# Appendix: Scaling of the intrinsic–extrinsic crossover in KCl doped with SrCl₂

## Premises and governing equations

Each Sr²⁺ ion on a K⁺ site carries one excess positive charge. Let $c$ be the fraction of cation sites occupied by Sr, $x_1$ the fraction of vacant cation sites and $x_2$ the fraction of vacant anion sites. The premises are:

- The crystal is in Schottky equilibrium, and $c$, $x_1$ and $x_2$ are all much smaller than 1.
- All Sr is dissolved on cation sites, and no defects associate or interact.
- No other charged defect enters the neutrality condition.
- The Schottky enthalpy $h_S>0$ and entropy $s_S$, both per vacancy pair, do not depend on temperature.

Mass action and charge neutrality then read

$$x_1x_2=K=e^{s_S/k}\,e^{-h_S/kT},\qquad x_1-x_2=c .$$

Eliminating $x_2$ gives $x_1^2-cx_1-K=0$, whose positive root for $c>0$ is

$$x_1=\frac c2\left(1+\sqrt{1+\frac{4K}{c^2}}\right),\qquad x_2=x_1-c .$$

## Dimensional analysis

The quantities $h_S$, $s_S$, $k$, $T$ and $c$ form three dimensionless groups: $h_S/kT$, $s_S/k$ and $c$. The root combines them into one variable,

$$u=\frac{\sqrt K}{c},\qquad \frac{x_1}{c}=f(u)=\frac{1+\sqrt{1+4u^2}}2 .$$

The crossover is placed at $u=1$, where $K=c^2$. Taking the logarithm of this condition gives the knee temperature

$$T^*=\frac{h_S}{s_S-2k\ln c},$$

which is positive if $s_S>2k\ln c$. With this definition,

$$\ln u=\frac{h_S}{2k}\left(\frac1{T^*}-\frac1T\right).$$

Solving $u=1$ for each parameter in turn, with the others fixed, locates its crossover:

| Parameter varied | Crossover value | Extrinsic side ($u<1$) |
|---|---|---|
| $c$ | $\sqrt K$ | above |
| $T$ | $T^*$ | below |
| $h_S$ | $T(s_S-2k\ln c)$ | above |
| $s_S$ | $h_S/T+2k\ln c$ | below |

## Small and large regimes

**Extrinsic regime, $u\ll1$.** Expanding the square root gives

$$x_1=c\,(1+u^2-u^4+\dots)=c+\frac Kc-\dots,\qquad x_2=\frac Kc\,(1-u^2+\dots).$$

This is the regime of large $c$, low $T$, large $h_S$ or small $s_S$. The leading relative correction to $x_1=c$ is

$$u^2=\exp\left[-\frac{h_S}{k}\left(\frac1T-\frac1{T^*}\right)\right].$$

It scales as $c^{-2}$ and as $e^{s_S/k}$.

**Intrinsic regime, $u\gg1$.** Expanding in $1/u$ gives

$$x_{1,2}=\sqrt K\left(1\pm\frac1{2u}+\frac1{8u^2}+\dots\right),$$

with the upper sign for $x_1$. This is the regime of small $c$, high $T$, small $h_S$ or large $s_S$, within the dilute premise. The leading relative correction to $x_1=\sqrt K$ is

$$\frac1{2u}=\frac12\exp\left[-\frac{h_S}{2k}\left(\frac1{T^*}-\frac1T\right)\right].$$

It is linear in $c$ and scales as $e^{-s_S/2k}$. Its exponent contains $h_S/2$, whereas the extrinsic correction contains $h_S$.

**The knee itself.** $T^*$ is proportional to $h_S$ at fixed $s_S$ and $c$. Differentiation gives

$$\frac{\partial T^*}{\partial\ln c}=\frac{2kT^{*2}}{h_S},\qquad \frac{\partial T^*}{\partial s_S}=-\frac{T^{*2}}{h_S}.$$

For $2\ln(1/c)\gg|s_S|/k$ the entropy enters as a correction:

$$T^*=\frac{h_S}{2k\ln(1/c)}\left[1-\frac{s_S/k}{2\ln(1/c)}+\dots\right].$$

## Error of the Brouwer approximation

The Brouwer approximation keeps the larger of the two terms $x_2$ and $c$ in $x_1=x_2+c$. Its branches meet at $u=1$, so $x_1^{B}=\max(c,\sqrt K)$. The ratio of the full solution to this value is

$$R=\frac{x_1}{x_1^B}=\begin{cases}\dfrac{1+\sqrt{1+4u^2}}2,&u\le1,\\[2mm]\dfrac1{2u}+\sqrt{1+\dfrac1{4u^2}},&u\ge1.\end{cases}$$

The first branch rises with $u$ and the second falls. The maximum therefore lies at the knee:

$$R_{\max}=\frac{1+\sqrt5}2,$$

which is 1.618. The Brouwer value of $x_1$ is too low by this factor. Since $x_2^B=K/x_1^B$, the Brouwer value of $x_2$ is too high by the same factor.

Let $\delta$ be a tolerated relative excess $R-1$, with $0<\delta<R_{\max}-1$. Inserting $x_1=c(1+\delta)$ on the extrinsic side and $x_1=\sqrt K(1+\delta)$ on the intrinsic side into the governing equations gives the limits of the crossover region:

$$u_-=\sqrt{\delta(1+\delta)},\qquad u_+=\frac{1+\delta}{\delta(2+\delta)} .$$

The corresponding temperatures follow from

$$\frac1{T_\pm}=\frac1{T^*}-\frac{2k}{h_S}\ln u_\pm .$$

## Conductivity

Let the cation vacancies be the only mobile charge carriers. A vacancy jumps to each of its 12 neighbouring cation sites, at distance $a/\sqrt2$, with rate $\nu e^{-h_m/kT}$. Here $h_m$ is the migration enthalpy, and the constant $\nu$ includes the migration entropy factor. The vacancy diffusion coefficient is

$$D=\frac{12}{6}\,\frac{a^2}{2}\,\nu e^{-h_m/kT}=a^2\nu e^{-h_m/kT}.$$

With $4/a^3$ cation sites per volume, elementary charge $e$ and constant $a$, the Nernst–Einstein relation gives

$$\sigma T=\frac{4e^2\nu}{ka}\,x_1e^{-h_m/kT}.$$

Define the slope energy as $E=-k\,d\ln(\sigma T)/d(1/T)$. Differentiating the root for $x_1$ yields

$$E=h_m+h_S\frac{x_2}{x_1+x_2}=h_m+\frac{h_S}2\left(1-\frac1{\sqrt{1+4u^2}}\right).$$

Its limits with their leading corrections are

$$E\simeq h_m+h_Su^2\quad(u\ll1),\qquad E\simeq h_m+\frac{h_S}2-\frac{h_S}{4u}\quad(u\gg1).$$

On cooling, the slope energy thus changes from $h_m+h_S/2$ to $h_m$. The ratio of these two limits is $1+h_S/(2h_m)$. It tends to 1 for $h_m\gg h_S/2$ and grows as $h_S/(2h_m)$ for $h_m\ll h_S/2$. The knee temperature does not depend on $h_m$.

At $u=1$ the slope energy is $h_m+\tfrac12h_S(1-1/\sqrt5)$. The midpoint $h_m+h_S/4$ requires $\sqrt{1+4u^2}=2$, hence $u=\sqrt3/2$, which lies below $T^*$.

## Numbers for KCl:SrCl₂

The lattice constant of KCl is $a$ = 6.29 Å (300 K; compiled value, Wikipedia), and it is held constant here. The cation site density is then 1.61 × 10²² cm⁻³. The defect parameters are assumed: $h_S$ = 2.5 eV, $s_S/k$ = 8, $h_m$ = 0.7 eV and $\nu$ = 5 × 10¹² s⁻¹. The temperatures and conductivities below are therefore results of this model.

For a tolerance $\delta$ = 0.1, the crossover region extends from $u_-$ = 0.332 to $u_+$ = 5.24:

| $c$ | $T_-$ (K) | $T^*$ (K) | $T_+$ (K) |
|---|---|---|---|
| 2 × 10⁻⁷ | 707 | 747 | 816 |
| 10⁻⁶ | 767 | 814 | 898 |
| 5 × 10⁻⁶ | 838 | 895 | 997 |

In each row the region reaches further above the knee than below it.

The plot below shows the full solution for $x_1$ against inverse temperature for the three values of $c$ in the table, with $h_S$ = 2.5 eV and $s_S/k$ = 8 held fixed, together with the intrinsic value $\sqrt K$. On cooling, each curve leaves the common intrinsic line and levels off at its own $c$. The larger $c$ is, the higher the temperature at which this happens.

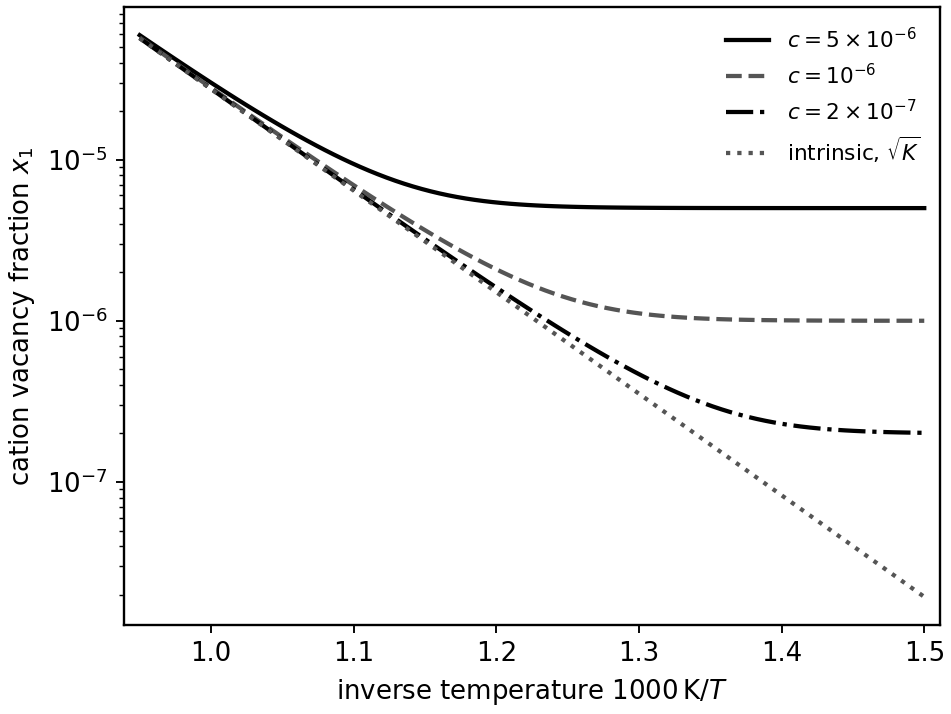

The remaining values are for $c$ = 10⁻⁶:

- **Sensitivity of the knee.** The derivative $\partial T^*/\partial\ln c$ is 45.7 K.
- **Extrinsic side.** At 700 K, $u$ = 0.0546. The relative excess of $x_1$ over $c$ is 0.00298, and its leading term $u^2$ is 0.00299.
- **Intrinsic side.** At 950 K, $u$ = 12.8. The relative excess of $x_1$ over $\sqrt K$ is 0.0399, and its leading term $1/(2u)$ is 0.0392.
- **Knee.** The cation vacancy density is 2.60 × 10¹⁶ cm⁻³, against a Brouwer value of 1.61 × 10¹⁶ cm⁻³. The conductivity is 5.46 × 10⁻⁶ S/m, against a Brouwer value of 3.37 × 10⁻⁶ S/m.
- **Slope energy.** On cooling it falls from the intrinsic limit of 1.95 eV, through 1.39 eV at the knee, to the extrinsic limit of 0.7 eV. The midpoint is reached at 808 K.